# The Hulthén potential: a Jost function as an infinite product

## 1. Premises and conventions

A particle of mass $m$ moves in a central potential $V(r)$. For angular momentum zero, write the wave function as $u(r)/r$, put $V=\hbar^2U/(2m)$ and let the energy be $E=\hbar^2k^2/(2m)$. The radial equation is

$$u''(r)+\left[k^2-U(r)\right]u(r)=0,\qquad u(0)=0 \text{ for a physical state.}$$

The potential is the attractive Hulthén potential,

$$U(r)=-U_0\,\frac{e^{-r/a}}{1-e^{-r/a}},\qquad U_0>0,\quad a>0 .$$

Near the origin $U\simeq-U_0a/r$, and at large $r$ it decays as $e^{-r/a}$. Hence $\int_0^\infty r|U|\,dr$ is finite.

The **Jost solution** $f(k,r)$ solves the radial equation with $e^{-ikr}f(k,r)\to1$ as $r\to\infty$, for $\operatorname{Im}k\ge0$. It need not vanish at the origin. The **Jost function** is its value there,

$$F(k)=f(k,0),$$

and $F$ in the lower half-plane is defined by analytic continuation. Two dimensionless abbreviations shorten the algebra:

$$\beta=U_0a^2,\qquad z=-2ika .$$

On the positive imaginary axis, $k=i\kappa$ gives $z=2\kappa a>0$.

The goal is

$$\boxed{F(k)=\prod_{n=1}^{\infty}\left[1-\frac{U_0a^2}{n(n-2ika)}\right]}$$

together with the bound and virtual states that it encodes.

## 2. A variable that makes the potential rational

> **Predict.** The potential depends on $r$ through $e^{-r/a}$. Which new variable turns it into a rational function, and where do $r=0$ and $r=\infty$ go?

Take $x=e^{-r/a}$. Then $r=\infty$ becomes $x=0$, the origin becomes $x=1$, and $U=-U_0x/(1-x)$.

Let $\theta=x\,d/dx$. Since $dx/dr=-x/a$, we have $d/dr=-\theta/a$ and $d^2/dr^2=\theta^2/a^2$. Multiplying the radial equation by $a^2$ and using $k^2a^2=-z^2/4$ gives

$$\theta^2f-\frac{z^2}{4}f+\frac{\beta x}{1-x}f=0 .$$

The required behaviour at infinity is $e^{ikr}=x^{-ika}=x^{z/2}$, so set $f=x^{z/2}g(x)$ with $g(0)=1$. Because $\theta(x^{z/2}g)=x^{z/2}(\theta+z/2)g$, the first two terms combine as

$$\left(\theta+\frac z2\right)^2-\frac{z^2}{4}=\theta(\theta+z).$$

After multiplication by $1-x$ the equation reads

$$\theta(\theta+z)\,g=x\left[\theta(\theta+z)-\beta\right]g .$$

## 3. The power series

> **Predict.** The operator $\theta$ multiplies $x^n$ by $n$. Insert $g=\sum_{n\ge0}c_nx^n$. How many coefficients does each power of $x$ connect?

It connects two. With $D_n=n(n+z)$, the coefficient of $x^n$ gives

$$D_n\,c_n=(D_{n-1}-\beta)\,c_{n-1},\qquad c_0=1,\quad D_0=0 .$$

This determines every $c_n$ provided that no $D_n$ with $n\ge1$ vanishes, that is, for $z\ne-1,-2,\dots$. These excluded points are $k=-in/(2a)$, all in the lower half-plane.

The ratio $c_n/c_{n-1}$ tends to 1 if the series does not terminate, so the series converges for $|x|<1$. Termwise differentiation is allowed there, and $x^{z/2}g(x)$ solves the radial equation with the required behaviour at infinity.

The Jost function needs $g$ at the edge $x=1$, where $x^{z/2}=1$. Convergence there still has to be shown.

## 4. The sum telescopes

Compute the first two partial sums at $x=1$. The recursion gives $c_1=-\beta/D_1$, so

$$c_0+c_1=1-\frac{\beta}{D_1}.$$

Next, $c_2=(D_1-\beta)c_1/D_2=-(\beta/D_2)(1-\beta/D_1)$, so

$$c_0+c_1+c_2=\left(1-\frac{\beta}{D_1}\right)\left(1-\frac{\beta}{D_2}\right).$$

> **Predict.** What is the sum up to $c_N$? Write down a formula for $c_n$ alone that would prove your guess.

Define the partial products

$$p_0=1,\qquad p_N=\prod_{n=1}^{N}\left(1-\frac{\beta}{D_n}\right).$$

The claim is

$$c_n=-\frac{\beta}{D_n}\,p_{n-1}\qquad(n\ge1).$$

It holds for $n=1$. If it holds for $n$, the recursion gives

$$c_{n+1}=\frac{D_n-\beta}{D_{n+1}}\left(-\frac{\beta}{D_n}p_{n-1}\right)=-\frac{\beta}{D_{n+1}}\left(1-\frac{\beta}{D_n}\right)p_{n-1}=-\frac{\beta}{D_{n+1}}\,p_n ,$$

which is the claim for $n+1$. Therefore $p_{n-1}+c_n=p_n$, and summation yields

$$\sum_{n=0}^{N}c_n=p_N .$$

Now let $N\to\infty$. Since $|D_n|$ grows as $n^2$, the sum $\sum|\beta/D_n|$ converges. The product therefore converges absolutely and its partial products are bounded. The formula for $c_n$ then bounds $|c_n|$ by a constant times $1/n^2$, so the power series converges uniformly on $0\le x\le1$. Its sum is continuous up to $x=1$, and

$$F(k)=g(1)=\lim_{N\to\infty}p_N=\prod_{n=1}^{\infty}\left[1-\frac{\beta}{n(n+z)}\right].$$

Restoring $\beta=U_0a^2$ and $z=-2ika$ gives the boxed formula. The convergence is uniform on every compact set of $k$ that avoids the points $-in/(2a)$. The product therefore also gives the continuation of $F$ to the lower half-plane, as a meromorphic function.

## 5. Zeros and bound states

> **Predict.** Suppose $F(k)=0$ at a point with $\operatorname{Im}k>0$. What does the Jost solution do at $r=0$ and at $r=\infty$?

It vanishes at the origin and decays exponentially at infinity, so it is a bound state. Conversely, a bound state with $E=-\hbar^2\kappa^2/(2m)$ and $\kappa>0$ must be proportional to the decaying solution $f(i\kappa,r)$. The condition $u(0)=0$ then requires $F(i\kappa)=0$. Bound states with $E\ge0$ do not occur: for $k^2>0$ the solutions oscillate with constant amplitude at large $r$, and for $k=0$ they approach a nonzero constant or grow linearly.

An absolutely convergent product vanishes only if one of its factors vanishes. Factor $n$ vanishes when $n(n+z)=\beta$, hence at $z=\beta/n-n$. With $z=2\kappa a$ this is

$$k=i\kappa_n,\qquad \kappa_n=\frac{U_0a^2-n^2}{2na}.$$

The sequence $\kappa_n$ decreases strictly with $n$, so the zeros of different factors are distinct. The bound states are those with $\kappa_n>0$:

$$n^2<U_0a^2,\qquad E_n=-\frac{\hbar^2\kappa_n^2}{2m}.$$

The index $n$ numbers them upward from the ground state. At such a zero $p_n=0$, so $c_j=0$ for all $j>n$, and the bound-state function is $e^{-\kappa_nr}$ times a polynomial of degree $n$ in $e^{-r/a}$.

If $n^2=U_0a^2$, the zero lies at $k=0$. The corresponding solution vanishes at the origin and tends to 1 at infinity. It is not square-integrable, so this threshold case is not a bound state.

## 6. The S-matrix and virtual states

The combination $F(-k)f(k,r)-F(k)f(-k,r)$ vanishes at $r=0$. For real $k\ne0$ it is therefore the physical solution up to a factor, and at large $r$ it is proportional to

$$e^{-ikr}-S(k)e^{ikr},\qquad S(k)=\frac{F(-k)}{F(k)} .$$

A **virtual state** here means a pole of the continued $S(k)$ on the negative imaginary axis.

> **Predict.** For $n^2>\beta$ factor $n$ vanishes at $k=i\kappa_n$ with $\kappa_n<0$. Does that guarantee a pole of $S$? Remember that $F$ has its own poles in the lower half-plane.

Two things could spoil the pole.

1. **A pole of $F$ may sit on the zero.** Poles can occur at $z=-j$ with $j=1,2,\dots$. The zero is at $z=\beta/n-n$, so coincidence requires $\beta/n$ to be an integer.
2. **The numerator $F(-k)$ may vanish too.** This needs a bound state $l$ with $\kappa_l=-\kappa_n$, or
$$\frac{\beta}{l}-l=n-\frac{\beta}{n}\quad\Longrightarrow\quad\beta\,\frac{n+l}{nl}=n+l\quad\Longrightarrow\quad\beta=nl .$$
Again $\beta/n$ is an integer.

The result is therefore:

- If $n^2>U_0a^2$ and $U_0a^2/n$ is not an integer, $S$ has a pole at $k=i\kappa_n$, and the state is virtual.
- If $n^2>U_0a^2$ and $U_0a^2/n=l$ is an integer, the zero of factor $n$ cancels the pole of factor $n-l$. Then $F$ is finite and nonzero at that point, while $F(-k)$ vanishes because of bound state $l$. There $S$ has a zero, and no virtual state exists.

To see that nothing else vanishes in the second case, put $z=-(n-l)$ and $\beta=nl$. The numerator of factor $j$ is $j(j-n+l)-nl=(j-n)(j+l)$, whose only positive root is $j=n$.

The case $\beta=2$ shows the cancellation explicitly. Its first two factors give

$$\left(1-\frac{2}{1+z}\right)\left(1-\frac{2}{2(2+z)}\right)=\frac{z-1}{z+2}.$$

The zero of the second factor at $z=-1$ has removed the pole of the first. The bound-state zero at $z=1$ remains.

The numerator $F(-k)$ also has poles in the upper half-plane, at those points $k=ij/(2a)$ where no such cancellation occurs. There $F(k)\ne0$: a zero would require $\beta=l(l+j)$ for some positive integer $l$, which is the cancellation condition. These poles of $S$ therefore carry no bound state. The zeros of $F$ in the upper half-plane identify the bound states without this ambiguity.

## 7. The Coulomb limit

Hold $C=U_0a$ fixed and let $a\to\infty$. At each fixed $r$,

$$U(r)=-\frac{C}{a}\,\frac{1}{e^{r/a}-1}\longrightarrow-\frac{C}{r}.$$

> **Predict.** Rewrite $\kappa_n$ in terms of $C$. What happens to the condition for level $n$ to be bound?

$$\kappa_n=\frac{C}{2n}-\frac{n}{2a}\longrightarrow\frac{C}{2n}.$$

Since $\beta=Ca\to\infty$, every fixed $n$ eventually satisfies $n^2<\beta$. With $C=2/a_B$, where $a_B$ is the Bohr radius of the attraction, the limit is $\kappa_n=1/(na_B)$: the Coulomb s levels.

The modulus of $F$ at real $k>0$ has a limit as well. Put $q=ka$ and $s=\sqrt{q^2-\beta}$. This root is real once $k^2a>C$. The squared modulus of factor $n$ is

$$\frac{(n^2-\beta)^2+4q^2n^2}{n^2(n^2+4q^2)}=\frac{[n^2+(q+s)^2][n^2+(q-s)^2]}{n^2(n^2+4q^2)},$$

because $q^2-s^2=\beta$. Euler's product $\sinh\pi y=\pi y\prod_{n\ge1}(1+y^2/n^2)$ then gives

$$|F(k)|^2=\frac{2q}{\pi\beta}\,\frac{\sinh\pi(q+s)\,\sinh\pi(q-s)}{\sinh2\pi q}.$$

As $a\to\infty$, three limits follow:

- $q-s=\beta/(q+s)\to\gamma$, where $\gamma=C/(2k)$;
- $\sinh\pi(q+s)/\sinh2\pi q\to e^{-\pi\gamma}$;
- $2q/(\pi\beta)=2k/(\pi C)=1/(\pi\gamma)$.

Hence

$$|F(k)|^2\to\frac{e^{-\pi\gamma}\sinh\pi\gamma}{\pi\gamma}=\frac{1-e^{-2\pi\gamma}}{2\pi\gamma},$$

the reciprocal of the Sommerfeld factor for an attractive Coulomb potential.

## 8. Numerical illustration: Debye-screened hydrogenic s levels

Consider a singly charged donor in a model doped semiconductor. The electron has an isotropic effective mass $m^*$, assumed to be 0.2 electron masses, and the relative permittivity $\varepsilon_r$ is assumed to be 10. The temperature is $T=$ 300 K, and mobile carriers of density $N=$ 5 × 10¹⁶ cm$^{-3}$ screen the donor. Linearised Boltzmann screening by these carriers is a premise of the model. With $\varepsilon=\varepsilon_r\varepsilon_0$ it gives

$$U_D(r)=-\frac{2}{a_Br}e^{-r/\lambda},\qquad \lambda=\sqrt{\frac{\varepsilon k_BT}{e^2N}},\qquad a_B=\frac{4\pi\varepsilon\hbar^2}{m^*e^2}.$$

The lengths are $\lambda=$ 16.9 nm and $a_B=$ 2.65 nm. The energy unit $R^*=\hbar^2/(2m^*a_B^2)$ is 27.2 meV.

This Debye potential is not a Hulthén potential, but two Hulthén potentials enclose it. Give both the Coulomb strength $U_0a=2/a_B$.

> **Predict.** Compare the Debye potential with the Hulthén potentials for $a=\lambda$ and $a=\lambda/2$. Which one is deeper?

Let $y=r/\lambda>0$. From $1-e^{-y}<y$ and $\sinh y>y$,

$$\frac{2}{e^{2y}-1}=\frac{e^{-y}}{\sinh y}<\frac{e^{-y}}{y}<\frac{e^{-y}}{1-e^{-y}}=\frac{1}{e^y-1}.$$

Multiplication by $-2/(a_B\lambda)$ reverses the order: $a=\lambda$ gives the deeper potential and $a=\lambda/2$ the shallower one. All three have a $1/r$ singularity, which is form-bounded relative to $-d^2/dr^2$ with bound zero, and all vanish at infinity. The min–max theorem therefore orders their s levels in the same way. The Hulthén levels are

$$E_n=-R^*\left(\frac1n-\frac{na_B}{2a}\right)^2,\qquad n^2<\frac{2a}{a_B}.$$

The bound $2a/a_B$ equals 12.8 for $a=\lambda$ and 6.39 for $a=\lambda/2$. The deeper potential thus holds three s levels and the shallower one two.

A Rayleigh–Ritz calculation for the Debye potential itself supplies another upper bound on each level. It uses the seven trial functions $\rho^pe^{-\rho/2}$ with $\rho=r/a_B$ and $p=1,\dots,7$.

| $n$ | Hulthén, $a=\lambda$ (lower bound, meV) | Debye, Rayleigh–Ritz (upper bound, meV) | Hulthén, $a=\lambda/2$ (upper bound, meV) |
|---|---:|---:|---:|
| 1 | −23.1 | −19.6 | −19.4 |
| 2 | −3.21 | −1.35 | −0.951 |

Each true Debye level of the model lies between the first and second energy columns, since the Ritz values are the lower of the two upper bounds.

For $n=3$ the Jost zero changes its meaning between the two Hulthén potentials. With $a=\lambda$ it is a bound state at −0.264 meV. With $a=\lambda/2$ it lies at $\kappa_3=$ −0.0515 nm$^{-1}$, below the real axis. There $U_0a^2/3$ is not an integer, so the state is virtual. The model's Debye-screened donor therefore has at least two and at most three s levels.

The shallower Hulthén potential, $a=\lambda/2$, has two Jost zeros above threshold, whereas the deeper one, $a=\lambda$, has three. The curves show $\kappa_n$ for $n=1$ to 4 as the range $a$ varies, with the Coulomb strength held at $U_0a=2/a_B$ and $a_B=$ 2.65 nm. Between the two marked ranges only the zero with $n=3$ changes sign, at $a=9a_B/2=$ 11.9 nm.

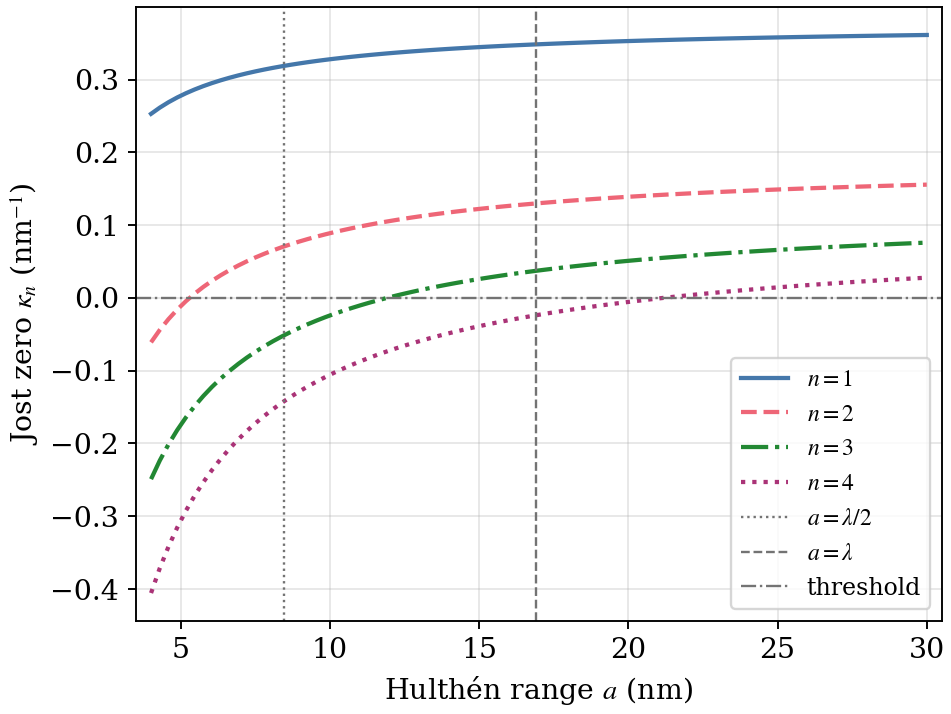

